SOLUTION KEY: ANOMALOUS SHIFT ON ADDING A PARTICIPATING GAS

Question

A gas–solid reaction is at equilibrium at fixed temperature T and pressure P. A small amount of one participating gas j is added.
(a) Find the change in the reaction quotient Q.
(b) Find when the reaction then produces more of the added gas, contrary to the simple Le Chatelier rule that an added substance is partly consumed.
(c) Show that C(s) + H2O(g) = CO(g) + H2(g) has no such anomaly, and illustrate this numerically.

Premises and conventions

1. The gas phase is an ideal mixture of ideal gases. The solids are pure, separate phases that dissolve no gas, and each solid is present throughout. Interfacial energies are left out of the model.
2. T and P are held constant, and the work is pressure–volume work.
3. Stoichiometric numbers ν_i are positive for products and negative for reactants. The extent ξ is defined by dn_i = ν_i dξ for the reaction as written.
4. The total n = Σ n_i, the mole fractions x_i = n_i/n and the sum Δν = Σ ν_i run over gases alone. A gas that takes no part has ν_i = 0 but counts in n. All amounts n_i are positive, and at least two gases are present, so 0 < x_i < 1.
5. P° is the standard pressure, and Q = Π (x_i P/P°)^ν_i, with the product over gases.

Step 1. Direction of reaction

At fixed T and P, dG = Σ μ_i dn_i, with the sum over gases and solids. Inserting dn_i = ν_i dξ gives

(∂G/∂ξ) = Σ ν_i μ_i.

For a gas, μ_i = μ_i°(T) + RT ln(x_i P/P°). For a pure solid, μ_s depends on T and P alone and is therefore constant here. Collect the constant terms by defining

−RT ln K = Σ(gases) ν_i μ_i°(T) + Σ(solids) ν_s μ_s(T,P).

Then

(∂G/∂ξ) = RT ln(Q/K).

A spontaneous change at fixed T and P lowers G. Hence the reaction runs forward if Q < K and backward if Q > K, and equilibrium requires Q = K. Adding gas leaves K unchanged, so the change in Q decides the direction.

Step 2. Change of Q on adding gas j

Since x_i = n_i/n,

ln Q = Σ ν_i ln n_i − Δν ln n + Δν ln(P/P°).

Add dn_j at fixed ξ. The other amounts stay fixed, and the total rises by dn = dn_j. Therefore

d ln Q = ν_j dn_j/n_j − Δν dn_j/n.

With n_j = x_j n this becomes

d ln Q = (ν_j/x_j − Δν) dn_j/n.   (A)

The first term comes from the larger amount of j. The second comes from the dilution of all gases at constant total pressure.

Step 3. Condition for the anomaly

Let j be a product, ν_j > 0, and let dn_j > 0. The system starts at Q = K, so it reacts forward if d ln Q < 0. By (A) this requires

ν_j/x_j < Δν.

The left side is positive, so Δν must be positive, and the inequality becomes x_j > ν_j/Δν. Because x_j < 1, it can be met only if ν_j < Δν. The result for a product is

Δν > ν_j > 0 and x_j > ν_j/Δν.   (B)

For a reactant, ν_j < 0, the anomaly is a backward reaction, which needs d ln Q > 0, or ν_j/x_j > Δν. Then Δν is negative, and multiplying by x_j/Δν, a negative number, gives x_j > ν_j/Δν. Since x_j < 1, this requires Δν < ν_j < 0.

Both cases are contained in one statement: the anomaly occurs if and only if ν_j and Δν have the same sign, |Δν| > |ν_j|, and x_j > ν_j/Δν.

Condition (B) can be met. For a schematic reaction S(s) = A(g) + 3 B(g), Δν = 4 and ν_A = 1, so adding A drives the reaction forward when x_A > 1/4.

Step 4. The new equilibrium lies in the direction found

It remains to show that reaction in the stated direction brings Q back to K. When ξ changes by dξ, dn_i = ν_i dξ and dn = Δν dξ, so

d ln Q = D dξ/n, with D = Σ ν_i²/x_i − Δν².

Expanding a square and using Σ x_i = 1 and Σ ν_i = Δν gives

Σ x_i (ν_i/x_i − Δν)² = Σ ν_i²/x_i − 2Δν² + Δν² = D.

Thus D ≥ 0. If the bracket in (A) is nonzero, the term i = j in this sum is positive, so D > 0. Forward reaction then raises Q, and backward reaction lowers it.

At the new equilibrium the total change of ln Q is zero:

(ν_j/x_j − Δν) dn_j + D dξ = 0,

dξ/dn_j = −(ν_j/x_j − Δν)/D.   (C)

The shift of the equilibrium therefore has the sign opposite to that of the bracket in (A), as used in Step 3.

Step 5. Application to C + H2O = CO + H2

Carbon is a solid and does not enter Δν. The gases have ν(CO) = 1, ν(H2) = 1 and ν(H2O) = −1, so Δν = 1. Equation (A) gives:

CO added: d ln Q = (1/x_CO − 1) dn_CO/n > 0, backward.
H2 added: d ln Q = (1/x_H2 − 1) dn_H2/n > 0, backward.
H2O added: d ln Q = −(1/x_H2O + 1) dn_H2O/n < 0, forward.

The signs hold for every composition with 0 < x_i < 1. For the products, the anomaly would need Δν > ν_j, but here Δν = ν_j. For steam, ν_j and Δν have opposite signs. No anomaly occurs.

Step 5 is illustrated by plotting the bracket ν_j/x_j − Δν of (A) against the mole fraction of the added gas at fixed T and P, with the schematic reaction S(s) = A(g) + 3 B(g) of Step 3 for comparison. For x_j < 1 the curve for the products CO and H2 stays above zero and the curve for the reactant H2O stays below it, so neither shift changes direction. The curve for the product A crosses zero at x_A = 1/4, and beyond this point adding A produces more A.

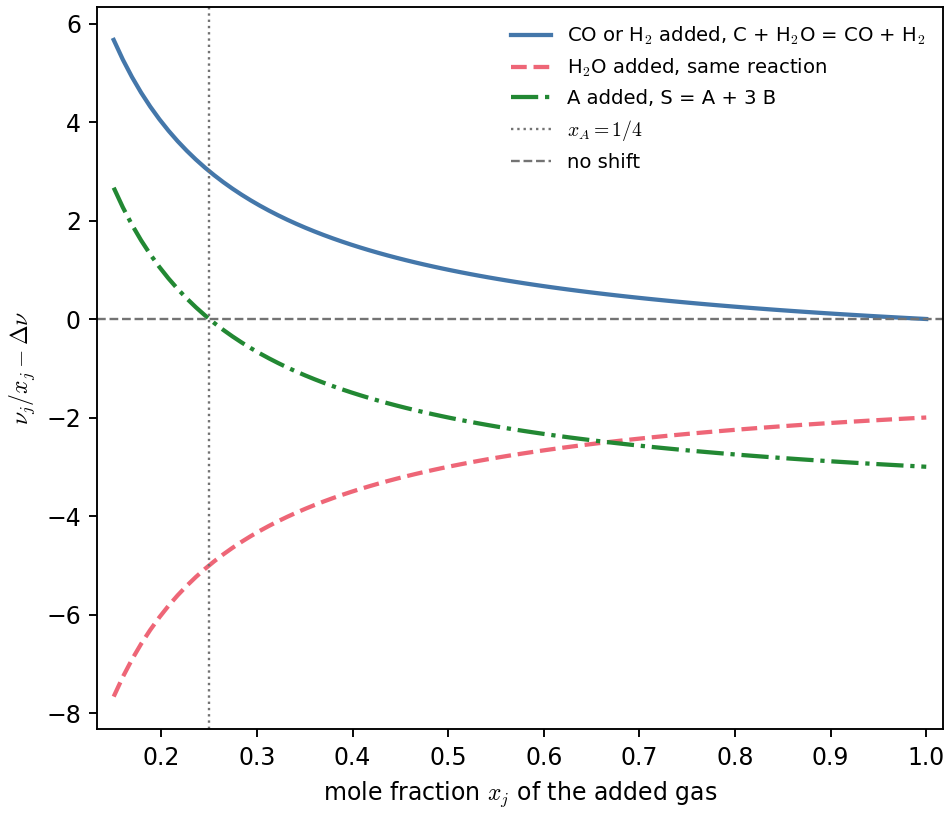

The conclusion also covers a finite addition a > 0. Adding CO changes ln Q by ln(1 + a/n_CO) − ln(1 + a/n), which is positive because n_CO < n; the same holds for H2. Adding steam changes it by −ln(1 + a/n_H2O) − ln(1 + a/n), which is negative. In this reaction D > 0 at every composition, since ν_i/x_i is positive for CO and negative for H2O and cannot equal Δν for both. Q therefore rises strictly with ξ, and the new equilibrium lies on the side indicated.

Step 6. Numerical illustration

Start with n0 = 1 mol of steam over carbon, with more carbon than the total steam supplied, so that carbon cannot run out. Let p = P/P° = 2, and take an assumed equilibrium constant K = 2.5 at the fixed temperature. The numbers below belong to this model.

At extent ξ, with an amount a of CO added, the gas contains n0 − ξ of H2O, ξ + a of CO and ξ of H2. The total is n0 + ξ + a. Equilibrium requires

p ξ(ξ + a) = K (n0 − ξ)(n0 + ξ + a).

The right side equals K[n0(n0 + a) − ξ(ξ + a)]. With κ = K/(K + p),

ξ² + aξ = κ n0(n0 + a),

ξ = ½[−a + √(a² + 4κ n0(n0 + a))].

The positive root is taken because ξ is the amount of H2 present.

Before the addition, a = 0 and ξ0 = n0√κ = 0.7454 mol. The mole fraction of CO is x_CO = ξ0/(n0 + ξ0) = 0.427.

Now add a = 0.1 mol of CO. Before any reaction,

ln(Q/K) = ln(1 + a/ξ0) − ln[1 + a/(n0 + ξ0)] = 0.0702.

This is positive, so the reaction runs backward. The new extent is 0.7333 mol, a change of −0.0120 mol. Part of the added CO is consumed. Adding the same amount of H2 instead gives the same shift, because CO and H2 start with equal amounts and equal stoichiometric numbers.

If the same amount a of steam is added to the original equilibrium instead, then

ln(Q/K) = −ln[1 + a/(n0 − ξ0)] − ln[1 + a/(n0 + ξ0)] = −0.387.

This is negative, so the reaction runs forward. The total steam supplied is n0 + a, and replacing n0 by n0 + a in the formula for ξ0 gives ξ = (n0 + a)√κ = 0.8199 mol, a change of 0.0745 mol. Part of the added steam is consumed.

Each of the three additions is partly consumed, in agreement with Step 5: the reaction shows no anomalous shift.